\subsection*{The claim}

\textbf{Student:} The stress energy of a magnet is the same for a magnetisation direction $\mathbf m$ and for $-\mathbf m$. How can stress alone turn one into the other?

\textbf{Lecturer:} The energy at the end of the cycle cannot choose between them, but the path can. Take a circular FeGa dot with uniform in-plane magnetisation at angle $\phi$ from the $x$ axis. Let its anisotropy be uniaxial, with strength $K>0$ and easy axis at angle $\psi$. The energy density is
\begin{equation}
u=-K\cos^2(\phi-\psi)=-\frac K2-\frac12\left(P\cos2\phi+Q\sin2\phi\right),
\label{energy}
\end{equation}
with the anisotropy vector
\begin{equation}
\mathbf K=(P,Q)=K(\cos2\psi,\sin2\psi).
\label{vector}
\end{equation}
The doubled angle makes $\mathbf K$ single-valued, since $\psi$ and $\psi+\pi$ name the same axis.

\textbf{Student:} Where is the stress in this vector?

\textbf{Lecturer:} For isotropic magnetostriction $\lambda$, with tensile stress positive, the stress energy density is $-\tfrac32\lambda\sum_{ij}\sigma_{ij}m_im_j$. Put in $\mathbf m=(\cos\phi,\sin\phi)$ and drop the part without $\phi$. Comparison with \eqref{energy} gives
\begin{equation}
\mathbf K=\mathbf K_0+\frac32\lambda\,(\sigma_{xx}-\sigma_{yy},\,2\sigma_{xy}),
\label{stress}
\end{equation}
where $\mathbf K_0$ is a fixed residual anisotropy. A closed cycle of stress therefore draws a closed loop of $\mathbf K$. If the loop avoids the origin, it has a winding number, counted positive anticlockwise:
\begin{equation}
w=\frac1{2\pi}\oint\frac{P\,dQ-Q\,dP}{P^2+Q^2}.
\label{winding}
\end{equation}
The claim is that a slow cycle returns the magnetisation reversed if and only if $w$ is odd.

\subsection*{First derivation: a moving trap}

\textbf{Student:} The word ``slow'' could hide the whole proof. The magnetisation lags behind the easy axis, so why can't it slip into the other minimum?

\textbf{Lecturer:} Let us bound the lag. Take a first-order law of motion with a rotational viscosity $\eta$:
\begin{equation}
\eta\,\dot\phi=-\frac{\partial u}{\partial\phi}=-K\sin2(\phi-\psi).
\label{motion}
\end{equation}
Let $\mathbf K(t)$ be continuously differentiable and nonzero for $0\le t\le\tau$, with $\mathbf K(\tau)=\mathbf K(0)$. Follow $\psi(t)$ continuously, without folding it back by $\pi$. The integrand of \eqref{winding} is $d(2\psi)$, so
\begin{equation}
\psi(\tau)-\psi(0)=\pi w.
\label{axis}
\end{equation}
For the lag $\delta=\phi-\psi$, equation \eqref{motion} becomes
\begin{equation}
\dot\delta=-\frac K\eta\sin2\delta-\dot\psi.
\label{lag}
\end{equation}
Now let ``slow'' mean that, at every moment of the cycle,
\begin{equation}
|\dot\psi|<\frac K\eta .
\label{slow}
\end{equation}
Start in a minimum, $\delta(0)=0$. At $\delta=\pi/4$ the right side of \eqref{lag} is $-K/\eta-\dot\psi<0$. At $\delta=-\pi/4$ it is $K/\eta-\dot\psi>0$. Both walls push the lag inwards, so $|\delta|<\pi/4$ throughout the cycle.

\textbf{Student:} That leaves the magnetisation near the easy axis, but not on it.

\textbf{Lecturer:} Hold the stress fixed after $t=\tau$. Then $\dot\psi=0$, and \eqref{lag} has the solution
\begin{equation}
\tan\delta(t)=\tan\delta(\tau)\,e^{-2K(t-\tau)/\eta}.
\label{relax}
\end{equation}
The lag decays to zero without leaving the trap. With \eqref{axis}, the final angle is
\begin{equation}
\phi_{\rm final}=\phi(0)+\pi w,
\qquad
\mathbf m_{\rm final}=(-1)^w\,\mathbf m(0).
\label{result}
\end{equation}
Odd $w$ reverses the magnetisation and even $w$ restores it.

\textbf{Student:} Can condition \eqref{slow} be met for every loop that avoids the origin?

\textbf{Lecturer:} Yes. On a closed time interval the continuous function $K$ has a positive minimum, and $|\dot\psi|$ has a finite maximum. Running the same loop $n$ times more slowly divides $\dot\psi$ by $n$ and leaves the values of $K$ unchanged. A large enough $n$ satisfies \eqref{slow}.

\subsection*{Second derivation: counting crossings}

\textbf{Student:} You followed an angle and got a multiple of $\pi$. I'd like an argument that needs neither the law of motion nor a continuously followed angle for the magnetisation.

\textbf{Lecturer:} Then take a different premise: $\mathbf m(t)$ is continuous and sits in an energy minimum at each moment. Write the angular part of \eqref{energy} as a quadratic form:
\begin{equation}
u=-\frac K2-\frac12\,\mathbf m^{T}M\mathbf m,
\qquad
M=\begin{pmatrix}P&Q\\Q&-P\end{pmatrix}.
\label{matrix}
\end{equation}
The matrix has zero trace and $M^2=K^2\mathbf 1$, so its eigenvalues are $K$ and $-K$. The minima of $u$ are the two unit eigenvectors $\pm\mathbf m$ with eigenvalue $K$. The projector onto them is
\begin{equation}
\mathbf m\mathbf m^{T}=\frac12\left(\mathbf 1+\frac MK\right),
\end{equation}
and its entries give
\begin{equation}
m_x^2=\frac{K+P}{2K},
\qquad
m_xm_y=\frac{Q}{2K}.
\label{components}
\end{equation}
So $m_x$ vanishes exactly where $P=-K$, which is the negative $P$ axis. Suppose that the loop starts off this ray and meets it $N$ times, with $Q$ changing sign each time.

\textbf{Student:} A quantity can touch zero and turn back. Why must $m_x$ change sign there?

\textbf{Lecturer:} At the crossing $m_y^2=1$, so by continuity $m_y$ keeps its sign nearby. There $m_x=Q/(2Km_y)$, and $Q$ changes sign, so $m_x$ does too. Between crossings $m_x$ is continuous and nonzero, and its sign stays. At the end $\mathbf K$ has its initial value, hence $\mathbf m(\tau)=\pm\mathbf m(0)$. The sign of $m_x$ decides which:
\begin{equation}
\mathbf m(\tau)=(-1)^N\mathbf m(0).
\label{crossings}
\end{equation}

\textbf{Student:} But $N$ counts crossings in both directions, and the winding number does not.

\textbf{Lecturer:} Let $n_+$ crossings be anticlockwise and $n_-$ clockwise. Measure the polar angle of $\mathbf K$ between $-\pi$ and $\pi$. This folded angle jumps by $-2\pi$ at an anticlockwise crossing and by $+2\pi$ at a clockwise one. It returns to its first value, so its continuous changes must add up to $2\pi(n_+-n_-)$. Those changes are what \eqref{winding} integrates, and therefore
\begin{equation}
w=n_+-n_-,
\qquad
N=n_++n_-=w+2n_-.
\label{parity}
\end{equation}
$N$ and $w$ have the same parity, and \eqref{crossings} becomes $\mathbf m(\tau)=(-1)^w\mathbf m(0)$.

\textbf{Student:} And if the loop grazes the ray, or runs along it?

\textbf{Lecturer:} Choose another ray. For a continuously differentiable loop, Sard's theorem says that the directions at which the polar angle of $\mathbf K$ has zero rate form a set of measure zero. Pick a direction outside this set and different from that of $\mathbf K(0)$. The loop meets that ray a finite number of times and passes through it each time. Turning the $x$ and $y$ axes of the dot by $\beta$ turns the components of $\mathbf K$ by $2\beta$, so the chosen ray can be made the negative $P$ axis. Neither $w$ nor the relation between $\mathbf m(\tau)$ and $\mathbf m(0)$ depends on these axes.

\subsection*{The rotating strain}

\textbf{Student:} Now rotate the strain. Does any strength reverse the dot?

\textbf{Lecturer:} No, there is a threshold. Let the principal in-plane strains differ by $e>0$, with the larger one along $\theta$. For an elastically isotropic dot with shear modulus $G$, the applied stress has the vector $(\sigma_{xx}-\sigma_{yy},2\sigma_{xy})=2Ge(\cos2\theta,\sin2\theta)$. Take $\lambda>0$ and let $\mathbf K_0$ have length $K_0>0$ along the positive $P$ axis. Equation \eqref{stress} gives
\begin{equation}
\mathbf K=(K_0+A\cos2\theta,\;A\sin2\theta),
\qquad A=3\lambda Ge.
\label{circle}
\end{equation}
A half turn of the strain axis closes the cycle, and $\mathbf K$ runs once around a circle of radius $A$ centred at $(K_0,0)$. The origin lies inside if $A>K_0$, so $w=1$ and the dot reverses. For $A<K_0$ it lies outside, so $w=0$ and the dot does not. The threshold is
\begin{equation}
e_c=\frac{K_0}{3\lambda G}.
\label{threshold}
\end{equation}

\textbf{Student:} Give me numbers.

\textbf{Lecturer:} For a model dot, assume $\lambda=$ 0.01\,\%, $G=$ 5 × 10¹⁰~Pa and $K_0=$ 3000~J/m$^3$. The threshold is $e_c=$ 0.0200\,\%. A strain difference of 0.04\,\% gives $A=$ 6000~J/m$^3$ and reverses the model dot. One of 0.01\,\% gives $A=$ 1500~J/m$^3$ and does not.

The stronger strain carries the easy axis through a half turn, while the weaker one only swings it to either side and brings it back. The plot follows $\psi$ continuously as the strain axis $\theta$ makes its half turn, for strain differences of 0.04\,\% and 0.01\,\%, with $\lambda$, $G$ and $K_0$ fixed at the model values.

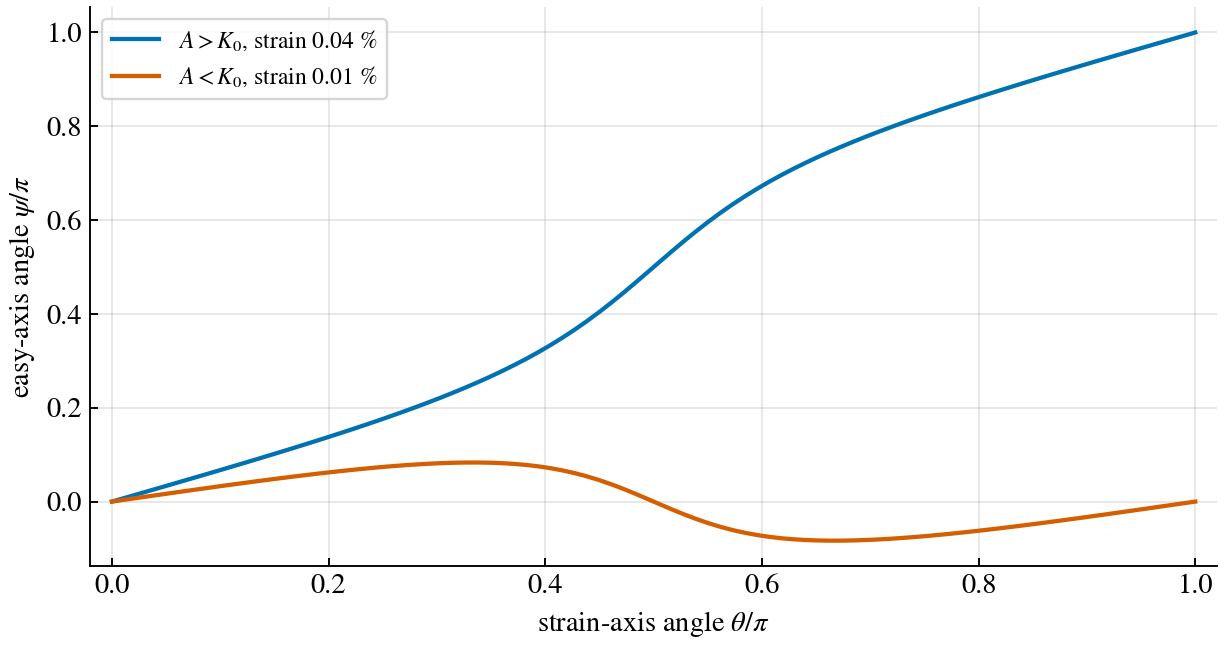

\textbf{Student:} How slow must the reversing cycle be?

\textbf{Lecturer:} Turn the strain axis uniformly, $\theta=\pi t/\tau$. From \eqref{circle},
\begin{equation}
\frac{\dot\psi}{K}=\frac{\pi}{\tau}\,\frac{A(A+K_0\cos2\theta)}{K^3}.
\label{rate}
\end{equation}
The bracket is the projection of $\mathbf K$ on the unit vector $(\cos2\theta,\sin2\theta)$, so it is at most $K$. Also $K\ge A-K_0$. The ratio is thus at most $\pi A/[\tau(A-K_0)^2]$, a value reached at $2\theta=\pi$. Condition \eqref{slow} holds throughout the cycle if
\begin{equation}
\tau>\frac{\pi\eta A}{(A-K_0)^2}.
\label{time}
\end{equation}
With an assumed $\eta=$ 2 × 10⁻⁶~J\,s/m$^3$, the bound for the stronger strain is 4.19~ns. A cycle of 20~ns satisfies it.

\textbf{Student:} If I turn the strain axis through a full turn instead?

\textbf{Lecturer:} Then the circle is traced twice, $w=2$, and the magnetisation comes back unreversed. The operation is a toggle: one half turn takes either minimum to the other, so it does not write a chosen state.

\subsection*{What each route assumes}

\textbf{Student:} Which premises do the two routes share?

\textbf{Lecturer:} Both take a uniform in-plane magnetisation, the energy \eqref{energy} with no magnetic field and no higher anisotropy, and no thermal agitation. Both take a closed, continuously differentiable loop with $K>0$ throughout. At $K=0$ the energy is flat, the easy axis is undefined and the two eigenvalues of $M$ coincide.

\textbf{Student:} And where do they part?

\textbf{Lecturer:} The first route assumes the law \eqref{motion}, a start in a minimum and the rate condition \eqref{slow}. It then proves that the magnetisation follows, and it supplies the time bound \eqref{time}. The second assumes that the magnetisation follows a minimum continuously. It needs no viscosity and no law of motion, and it gives no cycle time. Its remaining steps are the eigenvectors of $M$, the crossing count and Sard's theorem for the choice of ray.